Chemical-potential slope of the polar zigzag edge energies of boron nitride

1. Statement

A flat hexagonal boron nitride monolayer is a honeycomb of lattice constant a in which each atom is bonded to three atoms of the other species. A zigzag edge runs along a primitive lattice vector. It is N-terminated if its outermost row consists of nitrogen atoms with two bonds each, one atom per length a, and B-terminated if that row consists of boron atoms with two bonds each. The edge is bare if no further atoms are attached to it.

The sheet is at zero temperature and exchanges neutral atoms with reservoirs of chemical potentials μ_B and μ_N. Energies are measured from isolated neutral atoms. A structure of total energy E with n_B boron and n_N nitrogen atoms has the grand potential

Ω = E − n_B μ_B − n_N μ_N.   (1)

Equilibrium of the reservoirs with the interior of the sheet requires

μ_B + μ_N = μ_BN,   (2)

where μ_BN is the energy per BN pair of the perfect sheet. The perfect sheet then has Ω = 0. The edge energy γ is the grand potential per length of edge, with the convention that edges related by a threefold rotation of the lattice have the same γ. Condition (2) leaves one free variable Δ, defined by

μ_N = μ_BN/2 + Δ,   μ_B = μ_BN/2 − Δ.   (3)

A derivative with respect to μ_N at fixed μ_B + μ_N is thus a derivative with respect to Δ.

Result. At fixed μ_B + μ_N, the energies of the bare N-terminated and B-terminated zigzag edges have the slopes

∂γ_N/∂μ_N = −1/(3a),   ∂γ_B/∂μ_N = +1/(3a).   (4)

With γ_N⁰ and γ_B⁰ denoting the values at Δ = 0, this reads

γ_N = γ_N⁰ − Δ/(3a),   γ_B = γ_B⁰ + Δ/(3a).   (5)

Each edge therefore acts as if it held an excess of one third of an atom of its terminating species per period a. The sum γ_N + γ_B is independent of Δ.

Consequence for triangular holes. A triangular hole bounded by zigzag edges has the same termination on all three sides, and the two terminations belong to triangles that point in opposite directions. For a hole with m terminal atoms per side, the formation energies are

Ω_N(m) = ε_N(m) − mΔ,   Ω_B(m) = ε_B(m) + mΔ,   (6)

where ε_N and ε_B are independent of Δ. By (5), the two edge energies are equal at

Δ* = (3a/2)(γ_N⁰ − γ_B⁰).   (7)

Of two sufficiently large holes with equal m, the N-terminated one has the lower formation energy for Δ > Δ*, and the B-terminated one for Δ < Δ*.

As an example, take a model sheet with the assumed parameters a = 0.25 nm, γ_N⁰ = 11 eV/nm and γ_B⁰ = 12 eV/nm. Raising μ_N by 0.5 eV at fixed μ_B + μ_N lowers γ_N by 0.667 eV/nm and raises γ_B by the same amount. The formation energy of an N-terminated hole with m = 6 falls by 3.0 eV. The preferred orientation of large holes in this model reverses at Δ* = −0.375 eV.

The plot below shows the two edge energies (5) against Δ for this model sheet, with a = 0.25 nm and μ_B + μ_N held fixed. The lines have equal and opposite slopes and cross at Δ*, where both energies are 11.5 eV/nm. The B-terminated edge has the lower energy to the left of the crossing, and the N-terminated edge to the right.

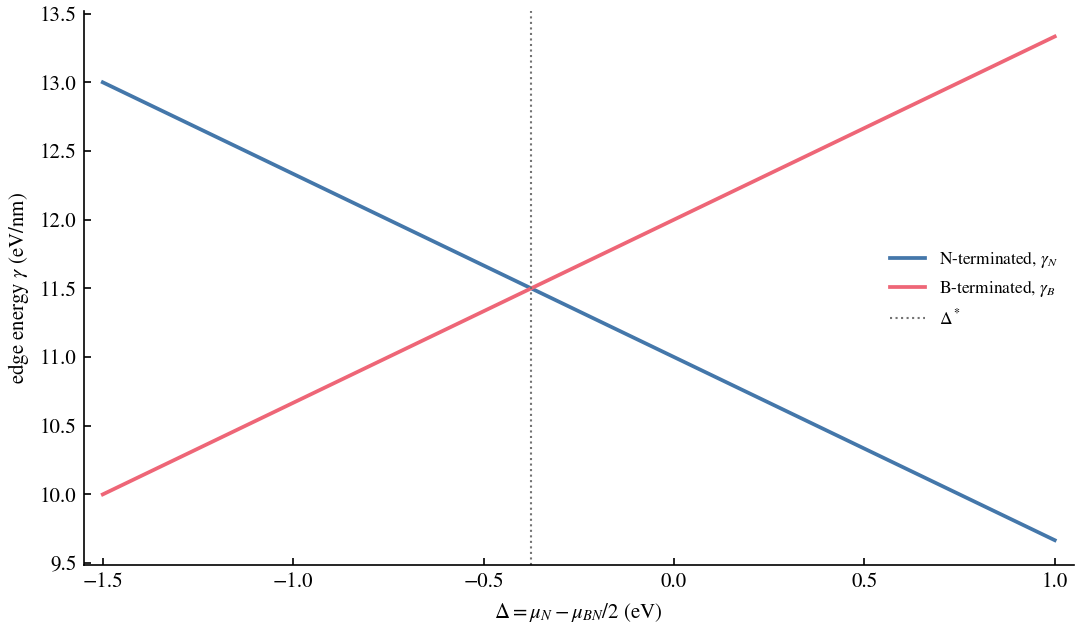

2. First derivation: counting the atoms removed from a triangular hole

This route builds a family of holes that expose a single kind of edge and extracts γ from the growth of their formation energy with size.

Take the primitive vectors a₁ = a(1, 0) and a₂ = a(1/2, √3/2). For integers i and j, place the boron atom B(i, j) at i a₁ + j a₂ and the nitrogen atom N(i, j) at i a₁ + j a₂ + (a₁ + a₂)/3. The atom N(i, j) is then bonded to B(i, j), B(i + 1, j) and B(i, j + 1), each at the distance a/√3.

For a positive integer m, remove

the atoms B(i, j) with i ≥ 0, j ≥ 0 and i + j ≤ m − 1,

the atoms N(i, j) with i ≥ 0, j ≥ 0 and i + j ≤ m − 2.

The case m = 1 is a single boron vacancy. Row j loses m − j boron atoms and m − 1 − j nitrogen atoms, for j = 0, …, m − 1. Summing over the rows gives the numbers removed,

r_B = m(m + 1)/2,   r_N = m(m − 1)/2,

so that

r_B + r_N = m²,   r_B − r_N = m.   (8)

Next identify the rim. All three neighbours of a removed nitrogen atom are themselves removed, so no remaining boron atom loses a bond. The removed boron atoms had 3r_B bonds, of which 3r_N led to removed nitrogen atoms. The other 3(r_B − r_N) = 3m bonds led to nitrogen atoms that remain. These atoms form three straight rows:

N(i, −1) with i = 0, …, m − 1,

N(−1, j) with j = 0, …, m − 1,

N(i, m − 1 − i) with i = 0, …, m − 1.

Each row contains m atoms at spacing a, and each of these atoms has lost one bond and keeps two. The rim thus consists of three bare N-terminated zigzag edges, which a threefold rotation about the centre of the hole carries into one another.

The length of the rim depends on where its outline is drawn. The triangle through the terminal nitrogen nuclei has the side (m + 1)a, and the triangle through the outermost removed boron sites has the side (m − 1)a. An outline at a fixed distance from the terminal rows has the perimeter

L = 3(m + s)a,   (9)

with a constant s that is independent of m.

Let W(m) be the total energy of the sheet with the hole minus that of the perfect sheet, in the limit of an infinite sheet. Removing atoms reduces n_B and n_N in (1), so the formation energy is

Ω_N(m) = W(m) + r_B μ_B + r_N μ_N.

Inserting (3) and (8) gives

Ω_N(m) = W(m) + m² μ_BN/2 − mΔ.   (10)

This is the first of equations (6), with ε_N(m) = W(m) + m² μ_BN/2. The term m² μ_BN/2 offsets the bulk energy of the m² removed atoms. Take as a premise that the remainder ε_N(m) consists of a part proportional to m, due to the sides, and a part whose ratio to m tends to zero, due to the corners and to the interaction of the sides. Then ε_N(m)/(3ma) has a finite limit, which defines γ_N⁰. Since the three sides have equal edge energies, (9) and (10) yield

γ_N = lim(m→∞) [ε_N(m) − mΔ]/[3(m + s)a] = γ_N⁰ − Δ/(3a).   (11)

The constant s has dropped out, so the choice of outline does not affect the result.

Inversion through the midpoint of a bond maps the boron sites onto the nitrogen sites and the reverse. It maps the set of removed sites onto a triangle that points the opposite way, has B-terminated sides, and has r_B and r_N interchanged. For this hole r_B − r_N = −m, so the last term of (10) becomes +mΔ, which is the second of equations (6). The same limit gives γ_B = γ_B⁰ + Δ/(3a). Differentiating the two edge energies with respect to Δ proves (4).

3. Second derivation: the excess at one straight edge

This route treats a half-infinite sheet with a single edge and sums its grand potential row by row, without using any closed outline.

Let y be the depth into the sheet, measured from the terminal row of an N-terminated edge. Rows of one species are parallel to the edge and are spaced by h = √3a/2. Each row holds one atom per length a. The two bonds of a terminal atom have the length a/√3 and each spans a/2 along the edge, so each spans the depth √(a²/3 − a²/4) = a/(2√3) = h/3. The rows therefore lie at

y = jh for nitrogen,   y = (j + 1/3)h for boron,   j = 0, 1, 2, ….   (12)

Divide the total energy among the atoms by a rule that does not involve the reservoirs. Deep in the sheet let the site energies tend to u_N and u_B, with u_N + u_B = μ_BN. Write the site energies in the j-th pair of rows as u_N + p_j and u_B + q_j. Take as a premise that Σ_j (|p_j| + |q_j|) is finite, and put S_N = Σ_j (p_j + q_j). By (2),

g = u_N − μ_N = −(u_B − μ_B).   (13)

Per period a, the j-th nitrogen row contributes g + p_j to Ω and the j-th boron row contributes −g + q_j.

For g ≠ 0 the row-by-row sum does not converge. Stopped after a deep nitrogen row it approaches S_N + g, and stopped after a deep boron row it approaches S_N. A sharp inner boundary thus makes a contribution of its own. Define the edge energy instead by weighting each row with a factor f(y/λ) that fades out over a depth λ, and let λ grow without bound. The function f is twice continuously differentiable, has f(0) = 1, tends to zero at infinity, and has a finite integral K = ∫₀^∞ |f″(x)| dx. With t = h/λ,

aγ_N = lim(t→0) Σ_j [(g + p_j) f(jt) + (−g + q_j) f(jt + t/3)].   (14)

The terms in p_j and q_j tend to S_N by dominated convergence, because f is bounded and each weight tends to 1. Hence

aγ_N = S_N + g lim(t→0) X(t),   X(t) = Σ_j [f(jt) − f(jt + t/3)].   (15)

The quantity X(t) is the weighted excess of nitrogen over boron per period. For f(x) = exp(−x) the sums are geometric, and

X(t) = [1 − exp(−t/3)]/[1 − exp(−t)] → 1/3 as t → 0.   (16)

To show that the limit is the same for each admissible f, introduce the tent function G(x), equal to 2x/3 for 0 ≤ x ≤ t/3 and to (t − x)/3 for t/3 ≤ x ≤ t. Integrating by parts on the two pieces gives

∫₀^t G(x) f″(jt + x) dx = (2/3) f(jt) + (1/3) f(jt + t) − f(jt + t/3),

which rearranges to

f(jt) − f(jt + t/3) = (1/3)[f(jt) − f(jt + t)] + ∫₀^t G(x) f″(jt + x) dx.   (17)

On summing over j, the first term on the right telescopes to f(0)/3 = 1/3. The function G lies between 0 and 2t/9, so the sum of the integrals is at most 2tK/9 in magnitude. Therefore

|X(t) − 1/3| ≤ 2tK/9,   (18)

and X tends to 1/3 for each admissible weight. Equations (13) and (15) now give

γ_N = S_N/a + (u_N − μ_N)/(3a).   (19)

At a B-terminated edge the two species change places in (12), and the deviations of the site energies have their own sum S_B. The same steps, followed by (13), give

γ_B = S_B/a + (u_B − μ_B)/(3a) = S_B/a − (u_N − μ_N)/(3a).   (20)

None of S_N, S_B and u_N depends on the reservoirs. Differentiating (19) and (20) with respect to μ_N proves (4) a second time.

4. What each route assumes

Both routes assume the constraint (2). In the first it removes the part of Ω that grows with the area of the hole. In the second it makes the contributions of a deep nitrogen row and a deep boron row cancel. Both also assume that the structure and composition of the edge stay fixed while Δ varies, so that Δ enters through the last two terms of (1) alone. A relaxation that keeps the numbers of atoms changes γ_N⁰ and γ_B⁰ and leaves the slopes as they are.

Both assume the bare, twofold-coordinated termination. If ν_N nitrogen atoms and ν_B boron atoms per period are added to the N-terminated edge, with negative values for removal, (1) changes its slope to −(1/3 + ν_N − ν_B)/a. Stripping off the terminal nitrogen row, ν_N = −1, exposes singly bonded boron atoms and gives the slope +2/(3a). That edge is distinct from the B-terminated zigzag edge of (4).

The first route needs total energies and no division of the energy among atoms. Its equations (6) follow from counting and hold for each m. The passage to an energy per length requires that ε_N(m)/m and ε_B(m)/m have finite limits. The route also needs the convention that the three sides have equal energies. To see why, replace γ by γ + c·n, where n is the unit normal pointing out of the material and c is a constant vector that may depend on Δ. The energy of each closed outline is unchanged, because the integral of n around it vanishes. Hole energies by themselves therefore leave c undetermined. The three unit normals of the equilateral hole sum to zero and span the plane, so equal values of c·n on the three sides force c = 0. In this route the factor 1/3 arises from sharing an excess of m atoms among three equivalent sides of length ma.

The second route needs no corners and no sequence of holes. It assumes site energies whose deviations from the bulk values are absolutely summable, and it adopts the smooth weighting (14) as the definition of the edge energy, with each atom weighted at its ideal lattice site. If the division of the energy respects the symmetry of the lattice, this definition assigns equal energies to edges related by a threefold rotation and so meets the convention of Section 1. The slope depends neither on the site energies, by (19) and (20), nor on the shape of the weight, by (18). In this route the factor 1/3 is the offset h/3 between the nitrogen and boron rows divided by the row spacing h.